\section{Relaxation and noise in carbon film growth from three roughness spectra}

\subsection{Readings and unknowns}

A carbon film is grown on two substrates, to thickness $t$ on one and $2t$ on the other. The substrates have the same roughness spectrum $P_0(f)$. The top surfaces have the spectra $P_1(f)$ and $P_2(f)$. Two parameters are sought: the strength $W$ of the deposition noise and the strength $\nu$ of a viscous relaxation whose rate is proportional to the lateral frequency $f$. With them one can state how much substrate roughness reaches the top surface.

The thickness is $t=20$~nm. The spectra below were made for this exercise and are rounded as data are.

\begin{center}
\begin{tabular}{cccc}
\hline
$f$ (nm$^{-1}$) & $P_0$ (nm$^4$) & $P_1$ (nm$^4$) & $P_2$ (nm$^4$)\\
\hline
0.006 & 24.1 & 13.8 & 8.50\\
0.010 & 11.9 & 5.12 & 2.69\\
0.016 & 6.03 & 1.83 & 1.07\\
\hline
\end{tabular}
\end{center}

Each reading has a relative standard error $\epsilon=0.01$, which includes the rounding. The three spectra come from separate surface areas, and the nine errors are taken as independent and Gaussian. The ratio of the two thicknesses is exactly 2, while their common scale has a relative standard error $u_t=0.005$, independent of the errors in the spectra.

The conventions are as follows. For a surface height $h(\mathbf r)$ with zero mean on an area $A$,
\begin{equation}
h_{\mathbf f}=\int_A h(\mathbf r)\,e^{-2\pi i\,\mathbf f\cdot\mathbf r}\,d^2r,
\qquad
P(f)=\frac{\langle |h_{\mathbf f}|^2\rangle}{A}.
\end{equation}
The surfaces are statistically isotropic, so $P$ depends on $f=|\mathbf f|$ alone. The integral of $P$ over the whole plane of $\mathbf f$ is the mean-square height. Thus $P$ has the unit nm$^4$. The angular frequency is $q=2\pi f$.

\subsection{Growth law}

Let $s$ be the thickness already deposited. Linear growth treats each Fourier amplitude separately:
\begin{equation}
\frac{dh_{\mathbf f}}{ds}=-b\,h_{\mathbf f}+\eta_{\mathbf f}(s),
\qquad
\langle\eta_{\mathbf f}(s)\,\eta^*_{\mathbf f}(s')\rangle=A\,W\,\delta(s-s').
\end{equation}
The noise $\eta$ has zero mean and is independent of the substrate. It is white in the lateral directions as well, so $W$ does not depend on $f$; its unit is nm$^3$.

The relaxation law is
\begin{equation}
b(f)=\nu q=2\pi\nu f ,
\end{equation}
taken to hold throughout the growth. The parameter $\nu$ is dimensionless. If a surface mode decays in time at the rate $cq$ while the thickness grows at the speed $v$, then its decay rate per unit thickness is $cq/v$. Hence $\nu=c/v$ is the ratio of a relaxation speed to the growth speed.

Integration from the substrate to thickness $t$ gives
\begin{equation}
h_{\mathbf f}(t)=e^{-bt}h_{\mathbf f}(0)+\int_0^t e^{-b(t-s)}\eta_{\mathbf f}(s)\,ds .
\end{equation}
The cross terms vanish in the mean square, and the delta function removes one of the two noise integrals. The remaining one is
\begin{equation}
W\int_0^t e^{-2b(t-s)}\,ds=\frac{W}{2b}\left(1-e^{-2bt}\right).
\end{equation}
The top spectrum is therefore
\begin{equation}
P(t)=P_0e^{-2bt}+\frac{W}{2b}\left(1-e^{-2bt}\right).
\end{equation}
Multiplying the amplitude by $h^*_{\mathbf f}(0)$ before averaging gives the cross spectrum of top and substrate,
\begin{equation}
\frac{\langle h_{\mathbf f}(t)h^*_{\mathbf f}(0)\rangle}{A}=a\,P_0,
\qquad a=e^{-bt}.
\end{equation}
The factor $a$ is the amplitude with which a substrate mode is replicated.

\subsection{Inversion at one frequency}

Write $E=e^{-2bt}$ and $S=W/(2b)$. The spectrum $S$ is the stationary one, which growth leaves unchanged. The law then reads $P(t)-S=E\,(P_0-S)$. A second layer of thickness $t$ multiplies the distance from $S$ by $E$ again:
\begin{equation}
P_1-S=E(P_0-S),\qquad P_2-S=E(P_1-S).
\end{equation}
Subtracting the second equation from the first eliminates $S$. With the differences $D_0=P_0-P_1$ and $D_1=P_1-P_2$,
\begin{equation}
E=\frac{D_1}{D_0},\qquad
\lambda\equiv 2bt=\ln\frac{D_0}{D_1}.
\end{equation}
Eliminating $E$ instead gives $(P_1-S)^2=(P_0-S)(P_2-S)$. The terms in $S^2$ cancel, and
\begin{equation}
S=\frac{P_0P_2-P_1^2}{P_0+P_2-2P_1}.
\end{equation}
The two parameters follow as
\begin{equation}
\nu=\frac{\lambda}{2qt},\qquad W=2bS=\frac{\lambda S}{t}.
\end{equation}
The inversion requires $P_0\neq S$, since a substrate that already has the stationary spectrum gives $D_0=D_1=0$. The readings satisfy $D_0>D_1>0$ at all three frequencies, so $0<E<1$ and $\lambda>0$.

\subsection{Errors at one frequency}

Small changes of the readings change $\lambda$ and $S$ by their first derivatives. From the logarithm,
\begin{equation}
\frac{\partial\lambda}{\partial(P_0,P_1,P_2)}
=\left(\frac1{D_0},\;-\frac1{D_0}-\frac1{D_1},\;\frac1{D_1}\right).
\end{equation}
For $S$, the denominator is $D_0-D_1=D_0(1-E)$. The quotient rule gives the numerators $P_2-S$, $-2(P_1-S)$ and $P_0-S$. Since $P_0-S=D_0/(1-E)$,
\begin{equation}
\frac{\partial S}{\partial(P_0,P_1,P_2)}
=\frac{1}{(1-E)^2}\left(E^2,\;-2E,\;1\right).
\end{equation}
The components of the first vector add up to 0 and those of the second to 1. This is as it must be: a constant added to all three readings leaves $E$ unchanged and shifts $S$ by that constant.

The derivatives of the parameters are
\begin{equation}
\frac{\partial\nu}{\partial P_k}=\frac{1}{2qt}\frac{\partial\lambda}{\partial P_k},
\qquad
\frac{\partial W}{\partial P_k}=\frac1t\left(S\frac{\partial\lambda}{\partial P_k}
+\lambda\frac{\partial S}{\partial P_k}\right).
\end{equation}
They form the two rows of a matrix $J$ with three columns. The covariance matrix of $(\nu,W)$ at this frequency is
\begin{equation}
C=J\,\mathrm{diag}\left(\epsilon^2P_0^2,\;\epsilon^2P_1^2,\;\epsilon^2P_2^2\right)J^{T}.
\end{equation}
Its first element, written out, is
\begin{equation}
\sigma_\nu^2=\frac{\epsilon^2}{(2qt)^2}\left[\frac{P_0^2}{D_0^2}
+P_1^2\left(\frac1{D_0}+\frac1{D_1}\right)^2+\frac{P_2^2}{D_1^2}\right].
\end{equation}

For $S>0$ and $D_0>D_1>0$, as here, both rows of $J$ have the signs $(+,-,+)$. Every reading then contributes a positive term to the covariance of $\nu$ and $W$. A small error in a single reading that raises the inferred relaxation also raises the inferred noise.

The readings give the following values, where $\rho$ is the correlation coefficient of $\nu$ and $W$.

\begin{center}
\begin{tabular}{cccc}
\hline
$f$ (nm$^{-1}$) & $\nu$ & $W$ (nm$^3$) & $\rho$\\
\hline
0.006 & $0.441\pm0.032$ & $0.0957\pm0.0319$ & 0.989\\
0.010 & $0.408\pm0.014$ & $0.0684\pm0.0083$ & 0.975\\
0.016 & $0.425\pm0.009$ & $0.0771\pm0.0031$ & 0.955\\
\hline
\end{tabular}
\end{center}

Both standard errors fall from the first row to the third.

\subsection{Test of the relaxation law}

The rates $b=\lambda/(2t)$ were found at each frequency without use of the law $b\propto f$. They can therefore test it. Suppose $b\propto f^{\,p}$. The lowest and highest frequencies, marked 1 and 3, give
\begin{equation}
p=\frac{\ln(b_3/b_1)}{\ln(f_3/f_1)},\qquad
\sigma_p=\frac{1}{\ln(f_3/f_1)}
\sqrt{\left(\frac{\sigma_{\nu,1}}{\nu_1}\right)^2+\left(\frac{\sigma_{\nu,3}}{\nu_3}\right)^2}.
\end{equation}
The relative errors of $b$ and $\nu$ are equal because $q$ is known, and a common error of thickness cancels in $b_3/b_1$. The result is $p=0.96\pm0.08$. It agrees with $p=1$ within one standard error.

\subsection{Joint estimate}

Let $\theta_j=(\nu_j,W_j)^T$ be the pair found at frequency $j$, with covariance $C_j$ and inverse $K_j=C_j^{-1}$. A common pair $\theta=(\nu,W)^T$ is chosen to minimise
\begin{equation}
\chi^2(\theta)=\sum_{j=1}^{3}(\theta_j-\theta)^TK_j(\theta_j-\theta),
\end{equation}
where the $K_j$ are held at the values computed from the readings. Setting the gradient to zero gives
\begin{equation}
\hat\theta=V\sum_jK_j\theta_j,\qquad V=\Big(\sum_jK_j\Big)^{-1}.
\end{equation}
Errors at different frequencies are independent, so the covariance of $\hat\theta$ is $V\left(\sum_jK_jC_jK_j\right)V=V$.

The off-diagonal elements of $K_j$ matter here. Separate weighted means of the $\nu_j$ and of the $W_j$ would discard the information that the two errors at one frequency are correlated.

The readings yield
\begin{equation}
\hat\nu=0.421\pm0.0046,\qquad
\hat W=(0.0757\pm0.0020)\ \mathrm{nm}^3,
\end{equation}
with the correlation coefficient $\hat\rho=0.92$. These errors come from the spectra alone.

The correlation determines what an independent knowledge of $\nu$ would be worth. Let $K=V^{-1}$. With $\nu$ held fixed, the standard error of $W$ is $K_{WW}^{-1/2}$, and inversion of the two-by-two matrix gives
\begin{equation}
K_{WW}^{-1/2}=\sigma_W\sqrt{1-\hat\rho^{\,2}} .
\end{equation}
Here this is 0.0008~nm$^3$, compared with $\sigma_W=0.0020$~nm$^3$ when both parameters are free.

\subsection{Goodness of fit}

Six numbers $\nu_j,W_j$ are described by two parameters, which leaves four degrees of freedom. To first order in the errors, the minimum of $\chi^2$ then has the density $\frac14xe^{-x/2}$ for $x>0$. The probability of a value at least as large as $x$ is
\begin{equation}
Q(x)=\int_x^\infty\frac{y}{4}\,e^{-y/2}\,dy=\left(1+\frac x2\right)e^{-x/2}.
\end{equation}
The fit has $\chi^2_{\min}=1.45$ and $Q=0.84$, so the readings give no ground to reject a common $\nu$ and a common $W$.

The growth law can also be run forward. With the measured $P_0$ and the joint parameters it gives these top spectra.

\begin{center}
\begin{tabular}{ccc}
\hline
$f$ (nm$^{-1}$) & $P_1$ (nm$^4$) & $P_2$ (nm$^4$)\\
\hline
0.006 & 13.90 & 8.49\\
0.010 & 5.07 & 2.69\\
0.016 & 1.84 & 1.07\\
\hline
\end{tabular}
\end{center}

The largest relative departure from the readings is 1.0\,\%.

Running the growth law forward from the measured $P_0$, with $\hat\nu=0.421$ and $\hat W=0.0757$~nm$^3$ held fixed, gives the spectrum at every deposited thickness $s$, plotted here for the three frequencies together with the nine readings. On the logarithmic scale pure relaxation would give straight lines; the deposition noise makes the curves flatten towards the stationary spectrum, most clearly at the highest frequency.

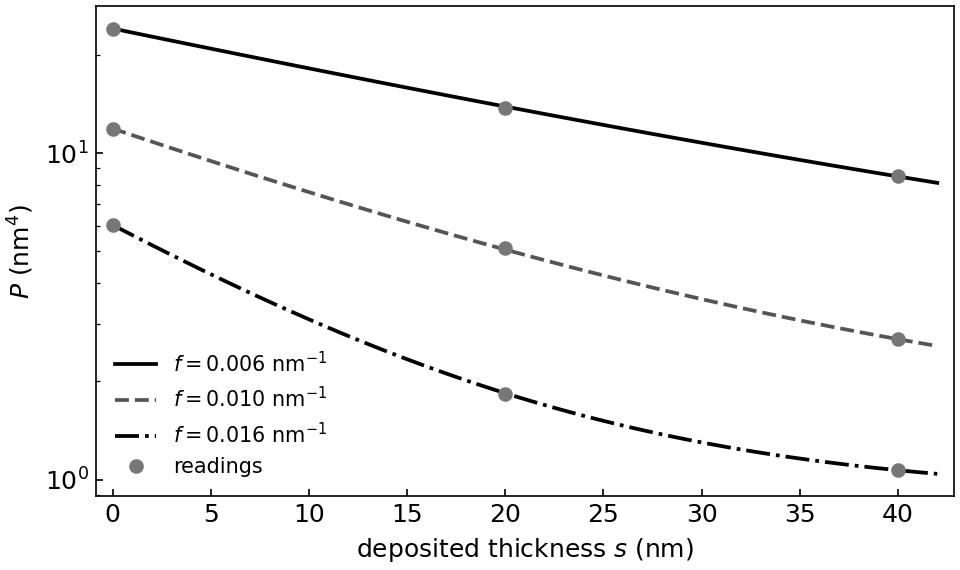

\subsection{Errors of scale}

Two errors are common to all frequencies and are not reduced by the joint fit.

\emph{Thickness.} The readings fix $\lambda$ and $S$ without reference to $t$. Both $\nu_j=\lambda_j/(2q_jt)$ and $W_j=\lambda_jS_j/t$ vary as $1/t$, and all elements of $C_j$ as $1/t^2$. Hence $\hat\theta$ varies as $1/t$. To first order the full covariance is
\begin{equation}
V_{\rm tot}=V+u_t^2\,\hat\theta\,\hat\theta^{T}.
\end{equation}
The total standard errors become 0.0050 for $\nu$ and 0.0020~nm$^3$ for $W$.

\emph{Calibration of the spectra.} Let all nine readings be multiplied by a common factor $\kappa$. The ratio $D_1/D_0$ does not change, while $S$ is multiplied by $\kappa$. Each $\nu_j$ therefore stays fixed and each $W_j$ is multiplied by $\kappa$. The covariances transform in the same way, so $\hat\nu$ is unchanged and $\hat W$ is multiplied by $\kappa$. The relaxation can thus be inferred from spectra in arbitrary units, provided the unit is the same for all of them. The noise strength needs an absolute calibration.

\subsection{Replication of the substrate}

For the film of thickness $t$ the replication factor and its standard error are
\begin{equation}
a=e^{-\hat\nu qt},\qquad \sigma_a=a\,qt\,\sigma_\nu .
\end{equation}
Here $\sigma_\nu$ is the error from the spectra alone. The product $\hat\nu t$ does not depend on the thickness scale, so $u_t$ drops out of $a$.

The replicated share of the top spectrum is
\begin{equation}
R=\frac{a^2P_0}{P_1}.
\end{equation}
It equals the squared modulus of the cross spectrum divided by $P_0P_1$, that is, the squared coherence of the two surfaces.

The factor $a$ also sets the contrast of interference fringes in diffuse X-ray scattering. Take the scattered amplitude to first order in the heights, $g\left[h_{\mathbf f}(0)+e^{i\varphi}h_{\mathbf f}(t)\right]$. Here the two interfaces have the same weight $g$, and $\varphi$ is the phase due to the path through the film. The mean intensity is
\begin{equation}
I(\varphi)=A|g|^2\left[P_0+P_1+2aP_0\cos\varphi\right].
\end{equation}
If $|g|$ stays constant while $\varphi$ passes through a full period, the fringe visibility is
\begin{equation}
\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}}=\frac{2aP_0}{P_0+P_1}.
\end{equation}

The following values use the measured $P_0$ and the $P_1$ of the joint fit.

\begin{center}
\begin{tabular}{cccc}
\hline
$f$ (nm$^{-1}$) & $a$ & $R$ & visibility\\
\hline
0.006 & $0.728\pm0.003$ & 0.92 & 0.92\\
0.010 & $0.589\pm0.003$ & 0.82 & 0.83\\
0.016 & $0.429\pm0.004$ & 0.60 & 0.66\\
\hline
\end{tabular}
\end{center}

The lateral period at which the amplitude is reduced by the factor $1/e$ follows from $\hat\nu qt=1$:
\begin{equation}
\Lambda=\frac{2\pi}{q}=2\pi\hat\nu t=(52.9\pm0.6)\ \mathrm{nm}.
\end{equation}
Substrate roughness of longer period is replicated with a larger amplitude, and that of shorter period with a smaller one.

\subsection{Meaning of the noise strength}

Without relaxation, the limit $b\to0$ of the growth law is $P(t)=P_0+Wt$. Compare this with units of volume $\Omega$ that land independently and at random, each with a lateral size far below $1/f$. A thickness $t$ on the area $A$ needs a mean number $N=At/\Omega$ of them. Each contributes a term of modulus $\Omega$ to $h_{\mathbf f}$, with a random phase for $\mathbf f\neq0$. The added spectrum is $N\Omega^2/A=\Omega t$, so that $W=\Omega$.

Under this premise the inferred noise corresponds to units with the volume of a cube of edge
\begin{equation}
\hat W^{1/3}=(0.423\pm0.004)\ \mathrm{nm}.
\end{equation}
The relative error of the edge is one third of that of $\hat W$, with the thickness error included.